# Shape parameter of the hard sphere and the square well: notes on a sign slip

My first attempt below is **wrong**. It gives the hard sphere the shape parameter $P=+3/40$, whereas the convention I adopt requires $P=-3/40$.

## Premises and convention

I take nonrelativistic elastic s-wave scattering with reduced mass $\mu$ and collision energy $E=\hbar^2k^2/2\mu$. The potential is central and vanishes for $r>R$. Outside that radius the reduced radial function is $u(r)\propto\sin(kr+\delta_0)$, which fixes the sign of the phase shift $\delta_0$. The scattering length $a$, the effective range $r_0$ and the shape parameter $P$ are defined by

$$k\cot\delta_0=-\frac1a+\frac12r_0k^2-Pr_0^3k^4+O(k^6).\tag{1}$$

This definition presupposes $a\neq0$ and, for $P$, also $r_0\neq0$. I use the dimensionless quantities

$$x=kR,\qquad F(x)=kR\cot\delta_0 .$$

## The attempt (wrong)

For a hard sphere of radius $R$ the boundary condition is $u(R)=0$. On the branch that vanishes at threshold this gives $\delta_0=-kR$, and so

$$F(x)=-x\cot x.\tag{2}$$

Dividing the series of the cosine by that of $\sin x/x$, I get

$$x\cot x=\frac{1-x^2/2+x^4/24-\dots}{1-x^2/6+x^4/120-\dots}=1-\frac{x^2}{3}-\frac{x^4}{45}+O(x^6).$$

With the dimensions restored,

$$k\cot\delta_0=-\frac1R+\frac R3k^2+\frac{R^3}{45}k^4+O(k^6).\tag{W1}$$

I read off the three parameters, power by power:

$$\frac1a=\frac1R,\qquad \frac{r_0}{2}=\frac R3,\qquad Pr_0^3=\frac{R^3}{45}.\tag{W2}$$

Hence $a=R$, $r_0=2R/3$ and

$$P=\frac1{45}\left(\frac32\right)^3=+\frac3{40}\qquad\textbf{(wrong)}.\tag{W3}$$

I insert these parameters in (1) to obtain a three-term formula for the low-energy scattering:

$$F_{\rm w}(x)=-1+\frac{x^2}{3}-\frac{x^4}{45}\qquad\textbf{(wrong)}.\tag{W4}$$

## The symptom

The threshold value and the $x^2$ term of (W4) agree with (2), so a check of $a$ or of $r_0$ cannot expose the mistake. I need a check that is sensitive to the fourth power.

If all three parameters were right, the residual $F-F_{\rm w}$ would start at order $x^6$. Halving a small $x$ would then divide it by about $2^6=64$. For small enough $x$ it would also be smaller than the residual of the two-term formula

$$F_2(x)=-1+\frac{x^2}{3},$$

which has no shape term at all. Evaluating both residuals with the closed form (2), I find:

| $x$ | $F-F_2$ | $F-F_{\rm w}$ | $(F-F_{\rm w})/(F-F_2)$ |
|---|---|---|---|
| 0.4 | 5.78 × 10⁻⁴ | 0.00115 | 1.985 |
| 0.2 | 3.57 × 10⁻⁵ | 7.12 × 10⁻⁵ | 1.996 |
| 0.1 | 2.22 × 10⁻⁶ | 4.45 × 10⁻⁶ | 1.999 |

Both expectations fail. Between the last two rows the residual of (W4) falls by a factor of 16.0, close to $2^4$, so an error of order $x^4$ is still present. Moreover, including the shape term has about doubled the residual.

The factor of two identifies the kind of error. Suppose the true $x^4$ coefficient is $c_2$ and I have used $\lambda c_2$. The two leading residuals are then $(1-\lambda)c_2x^4$ and $c_2x^4$, and their ratio tends to $1-\lambda$. A ratio of 2 means $\lambda=-1$: the magnitude is right and the sign is reversed.

I can confirm the sign without the series division. The partial-fraction expansion of the cotangent gives

$$F(x)=-1+\sum_{n=1}^{\infty}\frac{2x^2}{n^2\pi^2-x^2}.$$

For $|x|<\pi$ each fraction expands as a geometric series. Summing over $n$ at each power, with $\zeta$ the Riemann zeta function, I obtain

$$F(x)=-1+\sum_{j=1}^{\infty}2\zeta(2j)\left(\frac x\pi\right)^{2j}=-1+\frac{x^2}{3}+\frac{x^4}{45}+\frac{2x^6}{945}+\dots\tag{3}$$

Every coefficient after the constant is positive. The negative $x^4$ coefficient in (W4) therefore cannot belong to a hard sphere.

## The faulty line

Line (W1) agrees with (3). The fault is the third equality of (W2). In definition (1) the coefficient of $k^4$ is $-Pr_0^3$, and I equated $+Pr_0^3$ to $R^3/45$.

What I computed in (W3) is the parameter $P_+$ of a different definition,

$$k\cot\delta_0=-\frac1a+\frac12r_0k^2+P_+r_0^3k^4+O(k^6),\qquad P_+=-P.$$

Either definition, used in both directions, returns (W1). I extracted the number with the plus sign and inserted it with the minus sign, and this reversed the $k^4$ term. The sign of the shape parameter thus depends on its defining equation, while the coefficient of $k^4$ itself is the same in both conventions.

## The mended derivation

I first write the expansion without named parameters, $F=c_0+c_1x^2+c_2x^4+O(x^6)$, and compare it once with $R$ times (1):

$$a=-\frac{R}{c_0},\qquad r_0=2c_1R,\qquad P=-\frac{c_2}{(2c_1)^3}.\tag{4}$$

### Hard sphere

Equation (3) has $c_0=-1$, $c_1=1/3$ and $c_2=1/45$. Then (4) gives

$$\boxed{a=R,\qquad r_0=\frac{2R}{3},\qquad P=-\frac{3}{40}}\tag{5}$$

and the mended three-term formula is

$$F_{\rm m}(x)=-1+\frac{x^2}{3}+\frac{x^4}{45}.$$

Its residual starts with $2x^6/945$. On going from $x$ = 0.2 to $x$ = 0.1 it falls by a factor of 64.2, close to the required 64.

Since $\zeta(2j)\to1$ for large $j$, the series (3) has radius of convergence $\pi$. It converges for $kR<\pi$, and the limit is set by the pole of (2) at $\delta_0=-\pi$. The positivity of its coefficients also orders the approximations:

$$F_{\rm w}<F_2<F_{\rm m}<F\qquad(0<x<\pi).\tag{6}$$

Throughout this interval the wrong formula lies farther from $F$ than the formula with no shape term.

How much does the shape term help with the right sign, and how much does it harm with the wrong one? I plot the three residuals against the closed form (2) on logarithmic axes: at small $x$, $F-F_{\rm w}$ runs parallel to $F-F_2$ with slope 4 and lies a factor of two above it, whereas $F-F_{\rm m}$ lies far below both and has slope 6. Towards $x=\pi$ the three curves draw together, because none of the polynomials can follow the pole of $F$.

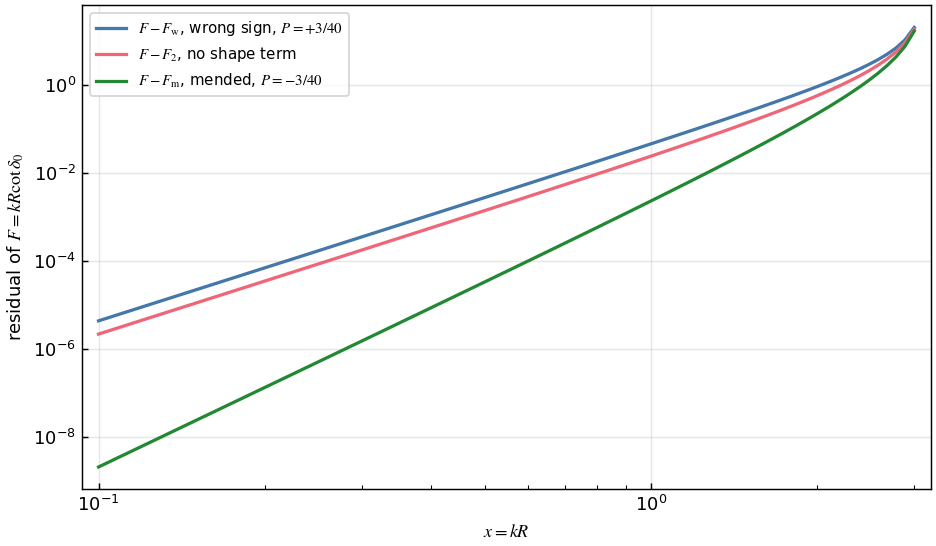

### Square well

The square well gives a second route to (5). I take $V=-\hbar^2K_0^2/2\mu$ for $r<R$. The regular interior solution is $\sin Kr$ with $K^2=K_0^2+k^2$. Continuity of $u/u'$ at $R$ requires

$$\tan(x+\delta_0)=x\,t,\qquad t=\frac{\tan KR}{KR}.$$

With $y=x^2$ and $s=\tan x/x$, the addition theorem for the tangent turns this into

$$F=\frac{1+y\,t\,s}{t-s},\qquad s=1+\frac y3+\frac{2y^2}{15}+O(y^3).\tag{7}$$

I assume for now that $\tan K_0R$ is finite. At $y=0$, equations (4) and (7) give

$$\alpha\equiv\frac aR=1-\frac{\tan K_0R}{K_0R}.$$

As a function of $w=(KR)^2=(K_0R)^2+y$, the quantity $t$ obeys

$$\frac{dt}{dw}=\frac{1-t}{2w}+\frac{t^2}{2}.$$

I set $g=1/(K_0R)^2$ and write $t=t_0+t_1y+t_2y^2+\dots$. This relation and its derivative supply the coefficients:

$$t_0=1-\alpha,\qquad t_1=\frac{\alpha g+t_0^2}{2},\qquad t_2=\frac{t_0t_1}{2}-\frac{g\,t_1}{4}-\frac{\alpha g^2}{4}.$$

Next I multiply (7) by $t-s$ and compare the powers $y^0$, $y^1$ and $y^2$:

$$-\alpha c_0=1,$$

$$-\alpha c_1+\left(t_1-\tfrac13\right)c_0=t_0,$$

$$-\alpha c_2+\left(t_1-\tfrac13\right)c_1+\left(t_2-\tfrac2{15}\right)c_0=t_1+\tfrac13t_0.$$

Solving these in turn gives $c_0=-1/\alpha$ and

$$c_1=\frac12-\frac1{6\alpha^2}-\frac{g}{2\alpha},$$

$$c_2=\frac1{12}-\frac1{12\alpha}+\frac1{20\alpha^2}-\frac1{36\alpha^3}-g\left(\frac18+\frac1{24\alpha^2}\right)+\frac{g^2}{8\alpha}.\tag{8}$$

By (4), the effective range and the shape parameter of the well are

$$\boxed{r_0=R\left[1-\frac{R^2}{3a^2}-\frac1{K_0^2aR}\right],\qquad P=-c_2\frac{R^3}{r_0^3}}\tag{9}$$

with $c_2$ from (8).

**A numerical check.** For an assumed well with $K_0R$ = 2, these formulas give $a/R$ = 2.09, $r_0/R$ = 0.804 and $P$ = −0.0423, with $c_2$ = 0.02200. Taking $F$ directly from the matching condition at $x$ = 0.02, I find 0.02200 for the quotient $(F-c_0-c_1x^2)/x^4$. It agrees with $c_2$ in sign and size.

**The hard-sphere limit.** Since $t$ is even in $KR$, the algebra also holds for a square barrier, for which $K_0^2=-\kappa^2$. Then $\alpha=1-\tanh(\kappa R)/(\kappa R)$ and $g=-1/(\kappa R)^2$. An infinitely high barrier has $\alpha\to1$ and $g\to0$, so that

$$c_1\to\frac12-\frac16=\frac13,\qquad c_2\to\frac1{20}-\frac1{36}=\frac1{45}.$$

This reproduces (5), including the negative sign of $P$.

**The first zero-energy resonance.** At $K_0R=\pi/2$ the scattering length diverges. Written in terms of $1/t$, expression (7) is regular there, so I may take the limit $1/\alpha\to0$ with $g=4/\pi^2$. The result is $r_0=R$ and

$$P=\frac1{2\pi^2}-\frac1{12},$$

which equals −0.0327. The slip in (W2) would reverse this sign as well.

**Convergence for the well.** The radius $\pi$ was derived for the hard sphere and does not carry over. Expression (7) has a pole where $t=s$ and the numerator is nonzero. For an assumed well with $K_0R$ = 4.48, such a pole lies at $kR$ = 0.619. The radius of convergence for that well can be no larger than this value, which is below $\pi$.

## Size of the error for a hard-sphere model of triplet H–H

I model two hydrogen atoms in the triplet state as hard spheres, with an assumed distance of closest approach $R$ = 1.2 $a_0$, where $a_0$ is the Bohr radius. All numbers in this section belong to that model. With an atomic mass $m$ = 1.008 amu and $\mu=m/2$, the collision energy is

$$E=E_Rx^2,\qquad E_R=\frac{\hbar^2}{2\mu R^2}.$$

Expressed as a temperature, $E_R/k_B$ = 119 K. The series (3) converges for $E/k_B$ below 1180 K.

Both versions have $a$ = 1.2 $a_0$ and $r_0$ = 0.800 $a_0$. The coefficient of $k^4$ should be 0.0384 $a_0^3$, and the slip turns it into −0.0384 $a_0^3$. The shape parameter is too large by $3/20$, and $k\cot\delta_0$ is lowered by $2R^3k^4/45$ relative to the mended formula.

To carry this into the cross section, I treat the atoms as identical bosons in the same internal state. The s-wave amplitude is $f_0=1/(k\cot\delta_0-ik)$. Symmetrisation doubles it, and the angular integral runs over half the sphere, so the s-wave partial cross section is

$$\sigma_0=8\pi|f_0|^2=\frac{8\pi R^2}{x^2+F^2}.$$

With (2) this becomes $\sigma_0=8\pi R^2\sin^2x/x^2$, whose threshold value is 36.2 $a_0^2$. An approximation $F-\rho$, with residual $\rho$, produces the relative error

$$\varepsilon=\frac{x^2+F^2}{x^2+(F-\rho)^2}-1.$$

For small $x$ we have $F\to-1$, and the leading term is $\varepsilon\simeq-2\rho$. The residuals that follow from (3) give, for the wrong, two-term and mended formulas,

$$\varepsilon_{\rm w}\simeq-\frac{4x^4}{45},\qquad\varepsilon_2\simeq-\frac{2x^4}{45},\qquad\varepsilon_{\rm m}\simeq-\frac{4x^6}{945}.$$

For $0<x<\pi/2$ the function $F$ is negative. The ordering (6) then implies that all three formulas underestimate $\sigma_0$, and that the wrong one does so most. The table uses the full expression for $\varepsilon$.

| $kR$ | $E/k_B$ (K) | $\sigma_0/a_0^2$ | $\varepsilon_{\rm w}$ (%) | $\varepsilon_2$ (%) | $\varepsilon_{\rm m}$ (%) |
|---|---|---|---|---|---|
| 0.2 | 4.77 | 35.7 | −0.0139 | −0.00695 | −2.65 × 10⁻⁵ |
| 0.4 | 19.1 | 34.3 | −0.205 | −0.104 | −0.00158 |
| 0.7 | 58.5 | 30.7 | −1.53 | −0.784 | −0.0369 |
| 1.0 | 119 | 25.6 | −4.22 | −2.23 | −0.214 |

The phase shift follows from $\delta_0=\arctan(x/F)$ in this range. The wrong formula gives $\delta_0=-x+2x^5/45+\dots$, which departs from the linear law of the hard sphere. At $kR$ = 1.0 it yields −0.968 rad in place of −1 rad.

At $E/k_B$ = 1 K the wrong formula has a relative cross-section error of −6.21 × 10⁻⁶. It makes $\sigma_0$ too small by 1 % at $kR$ = 0.617, that is, at $E/k_B$ = 45.5 K. At that same energy the mended formula, with $P=-3/40$, is too small by 0.0186 %.